Harmonic parabolic constant and weighted activation energy in the oxidation of silicon carbide

STATEMENT

Silicon carbide oxidises by the overall reaction

SiC + (3/2) O₂ → SiO₂ + CO.

O₂ diffuses inward through the oxide and CO diffuses outward. In an ambient free of CO, and under premises P1 to P6 below, the oxide thickness X obeys

X² + A X = B (t + τ).

The parabolic constant B is given by

1/B = 1/B_O + 1/B_CO, (1)

B_O = 2 D_O C* / ((3/2) N) = 4 D_O C* / (3N), (2)

B_CO = 2 D_CO K C* / N, with K = k_f/k_r. (3)

Define the apparent activation energy of any positive rate quantity Y as −d ln Y/dβ, where β = 1/(k_B T), taken at fixed O₂ pressure. Let E, E_O and E_CO be the apparent activation energies of B, B_O and B_CO. Then

E = w_O E_O + w_CO E_CO, (4)

w_O = B/B_O, w_CO = B/B_CO, w_O + w_CO = 1. (5)

Symbols

X: oxide thickness; t: time; τ: time shift that accounts for the initial oxide.
D_O, D_CO: diffusion coefficients of O₂ and CO in the oxide.
C*: concentration of dissolved O₂ in the oxide at its outer surface.
C_i, G_i: concentrations of dissolved O₂ and CO in the oxide at the SiC interface.
N: number of SiO₂ formula units per volume of oxide.
r: net number of SiC formula units oxidised per area and time.
k_f, k_r: forward and reverse interface coefficients, each with the dimension of a velocity.

PREMISES

P1. The oxide is a uniform planar layer. The coordinate x runs from the outer surface, x = 0, to the SiC interface, x = X. Both gases move by Fickian diffusion with coefficients independent of position and concentration, and neither reacts inside the oxide.

P2. Transport is quasi-steady: the storage of dissolved O₂ and CO is set to zero in all balances, including the balance at the moving interface.

P3. The outer surface is in equilibrium with the gas. The O₂ concentration there is C*, and the CO concentration there is zero because the ambient contains no CO.

P4. The net interface rate is linear in the two concentrations:

r = k_f C_i − k_r G_i.

The coefficients k_f and k_r are effective quantities that depend on temperature alone. This linear law is a premise of the model and is not inferred from the stoichiometric coefficients.

P5. All oxidised silicon enters the oxide as SiO₂, and all oxidised carbon leaves as CO.

P6. During growth the temperature and the O₂ pressure are constant. N does not depend on temperature. All coefficients are positive and finite, and they are differentiable functions of temperature.

PROOF OF THE HARMONIC LAW

Step 1. Fluxes through the oxide.

By P1 and P2 each concentration c(x) satisfies d²c/dx² = 0, so its profile is a straight line. With the boundary values of P3, the inward O₂ flux and the outward CO flux are

J_O = D_O (C* − C_i)/X,

J_CO = D_CO G_i/X.

Both are counted as positive numbers in their stated directions.

Step 2. Balances at the interface.

One formula unit of SiC consumes 3/2 molecules of O₂ and releases one molecule of CO. Since storage is zero,

J_O = (3/2) r, J_CO = r.

Inserting the fluxes of Step 1 and solving for the interface concentrations gives

C_i = C* − 3 r X/(2 D_O), (6)

G_i = r X/D_CO. (7)

Step 3. Elimination of the interface concentrations.

Equations (6) and (7) turn the rate law of P4 into

r = k_f C* − r X [3 k_f/(2 D_O) + k_r/D_CO].

Write S for the bracket:

S = 3 k_f/(2 D_O) + k_r/D_CO.

Collecting the terms in r gives

r = k_f C*/(1 + S X). (8)

Step 4. Growth rate.

By P5 each oxidised SiC unit adds one SiO₂ unit, which occupies the volume 1/N. Hence

dX/dt = r/N = (k_f C*/N)/(1 + S X).

Multiplying numerator and denominator by 2/S brings this to the form

dX/dt = B/(A + 2X), (9)

A = 2/S, B = 2 k_f C*/(N S).

Step 5. Integrated growth law.

Separation of variables in (9) gives (A + 2X) dX = B dt. By P6, A and B are constant during growth. Integration from thickness X₀ at t = 0 yields

X² + A X − (X₀² + A X₀) = B t.

With τ = (X₀² + A X₀)/B this is the growth law of the statement. Equation (9) also gives

2X dX/dt = 2X B/(A + 2X) → B as X → ∞.

The constant B is therefore the thick-film limit of d(X²)/dt.

Step 6. Separation of the two resistances.

Take the reciprocal of B and insert S:

1/B = N S/(2 k_f C*)
= 3N/(4 D_O C*) + N k_r/(2 k_f D_CO C*).

The first term is 1/B_O by (2), and the second is 1/B_CO by (3). This proves (1).

The coefficients k_f and k_r enter B through their ratio K. If the interface rate is counted in O₂ molecules instead of SiC units, both coefficients are multiplied by 3/2, and K and B keep their values.

PROOF OF THE WEIGHTED ACTIVATION ENERGY

Step 7. Differentiation of the harmonic law.

For any positive differentiable function Y(β),

d(1/Y)/dβ = −(1/Y) d ln Y/dβ.

If E_Y = −d ln Y/dβ, the right-hand side equals E_Y/Y. Applying this to each term of (1) gives

E/B = E_O/B_O + E_CO/B_CO.

Multiplication by B gives (4). Multiplication of (1) itself by B gives w_O + w_CO = 1, which completes (5). Both weights are positive, so E lies between E_O and E_CO, or equals both when they coincide.

Step 8. Contributions to the two energies.

Denote the apparent activation energies of D_O, D_CO, K and C* by Q_O, Q_CO, Q_K and Q_S. The logarithm of a product is the sum of the logarithms, and N is independent of temperature. Equations (2) and (3) therefore give

E_O = Q_O + Q_S, (10)

E_CO = Q_CO + Q_K + Q_S. (11)

If k_f and k_r have the activation energies Q_f and Q_r, then Q_K = Q_f − Q_r. This difference can have either sign. Thus E_CO contains the temperature dependence of the interface balance as well as that of CO diffusion.

Inserting (10) and (11) into (4) and using w_O + w_CO = 1 gives

E = Q_S + w_O Q_O + w_CO (Q_CO + Q_K).

The solubility term enters with full weight because C* multiplies both B_O and B_CO.

CONSEQUENCES

Meaning of the weights

In the thick-film limit, (8) gives r X → k_f C*/S = N B/2. Substitution in (6) and (7) yields

C_i/C* → 1 − 3 N B/(4 D_O C*) = 1 − B/B_O = w_CO,

G_i/C* → N B/(2 D_CO C*) = K B/B_CO = K w_CO.

The weight w_O is thus the fraction of the O₂ concentration that drops across the oxide, and w_CO is the fraction that remains at the interface. The two limits also satisfy G_i = K C_i, so the forward and reverse terms of the interface rate balance to leading order as r tends to zero.

Bounds on B

Both terms on the right of (1) are positive, so B is smaller than B_O and smaller than B_CO. Each term is at most the reciprocal of the smaller constant, so 1/B is at most twice that reciprocal. Therefore

min(B_O, B_CO)/2 ≤ B < min(B_O, B_CO).

Equality on the left holds when B_O = B_CO.

Response to the coefficients

The argument of Step 7 holds for a small change of any parameter. It gives

d ln B = d ln C* + w_O d ln D_O + w_CO (d ln D_CO + d ln K).

The weights that average the activation energies are therefore also the logarithmic sensitivities of B to the two diffusion coefficients.

Curvature of the Arrhenius plot

Suppose now that E_O and E_CO are independent of temperature. From w_O = B/B_O,

dw_O/dβ = w_O (E_O − E) = w_O w_CO (E_O − E_CO).

Since E = E_CO + w_O (E_O − E_CO), it follows that

dE/dβ = w_O w_CO (E_O − E_CO)² ≥ 0.

The apparent activation energy falls as the temperature rises, unless E_O = E_CO. A plot of ln B against β is then concave, and (4) gives the negative of its local slope.

The CO-diffusion limit

Define the ratio of the two partial constants as

ρ = B_CO/B_O = (3/2) K D_CO/D_O. (12)

Equations (1) and (5) become

B = B_CO/(1 + ρ), w_O = ρ/(1 + ρ), w_CO = 1/(1 + ρ), (13)

and (4) becomes

E = E_CO + [ρ/(1 + ρ)] (E_O − E_CO). (14)

For ρ → 0 at fixed B_CO, E_O and E_CO, B tends to B_CO and E tends to E_CO. This is the CO-diffusion limit. Its condition concerns the product K D_CO/D_O. A small ratio D_CO/D_O does not suffice by itself, because a large K can compensate for it.

The limit can be confirmed directly. As ρ → 0 in a thick film, the interface concentrations tend to C_i = C* and G_i = K C*. The CO flux is then D_CO K C*/X, and the growth rate is this flux divided by N. Multiplication by 2X gives 2 D_CO K C*/N, which is B_CO.

NUMERICAL ILLUSTRATION

Consider a model SiC oxide at T = 1400 K in a CO-free ambient, with D_CO/D_O = 0.1 at this temperature. The following parameters are assumed:

D_O = 2 × 10⁻⁸ cm²/s
C* = 5 × 10¹⁶ cm⁻³
N = 2 × 10²² cm⁻³
K = 0.1
Q_O = 1.2 eV
Q_CO = 2.2 eV
Q_K = −0.3 eV
Q_S = 0.1 eV

The results belong to this model.

Partial constants. The given ratio yields D_CO = 2.00 × 10⁻⁹ cm²/s. Equations (2) and (3) then give

B_O = 6.67 nm²/s,
B_CO = 0.100 nm²/s.

Their ratio is ρ = 0.0150, in agreement with (12).

Parabolic constant and weights. From (1) and (5),

B = 0.0985 nm²/s,
w_O = 0.0148,
w_CO = 0.985.

B lies 1.48 % below B_CO, which measures the distance from the CO-diffusion limit. With the same ratio of diffusion coefficients, the two partial constants would be equal at K = 6.67.

B is compared with its two partial constants B_O and B_CO as K varies, with D_O = 2 × 10⁻⁸ cm²/s, D_CO/D_O = 0.1, C* = 5 × 10¹⁶ cm⁻³ and N = 2 × 10²² cm⁻³ held fixed. At small K the curve of B follows B_CO, and at large K it levels off at B_O. At the marked value K = 6.67, where the partial constants cross, B is half of either one.

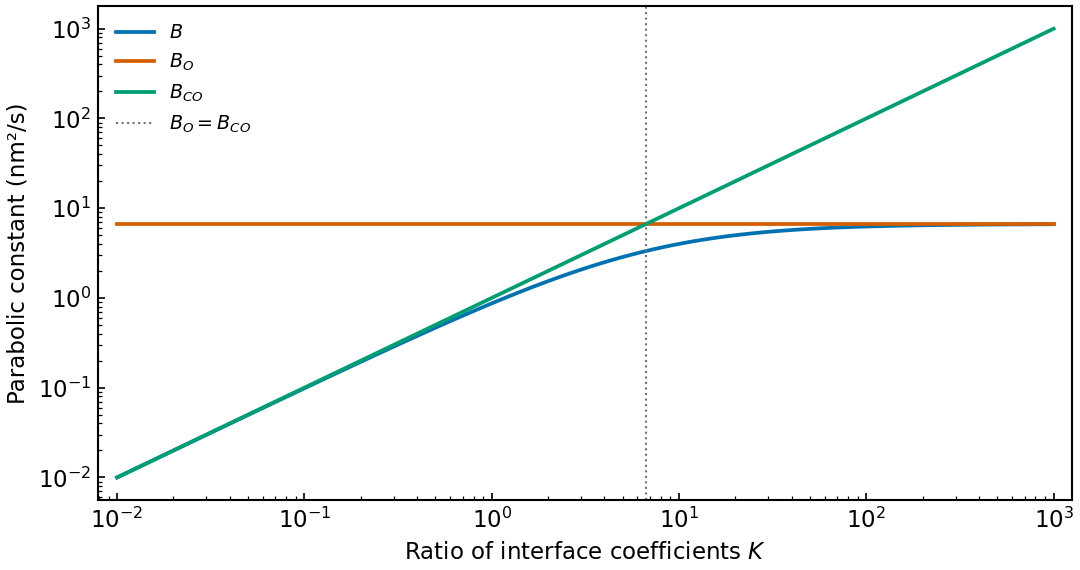

Activation energy. Equations (10) and (11) give E_O = 1.30 eV and E_CO = 2 eV. The weighted mean (4) is

E = 0.0148 × 1.30 eV + 0.985 × 2 eV = 1.990 eV.

This is 10.3 meV below E_CO.

Flux check. In the thick-film limit the interface concentrations are C_i = 0.985 C* and G_i = 0.0985 C*. The ratio of the O₂ flux to the CO flux is

D_O (C* − C_i)/(D_CO G_i) = 1.50,

as the stoichiometry requires.

Response. Doubling D_CO with the other coefficients fixed multiplies B by 1.97. Doubling D_O instead multiplies B by 1.007. In this model the outward diffusion of CO therefore controls the parabolic constant, and E lies close to E_CO.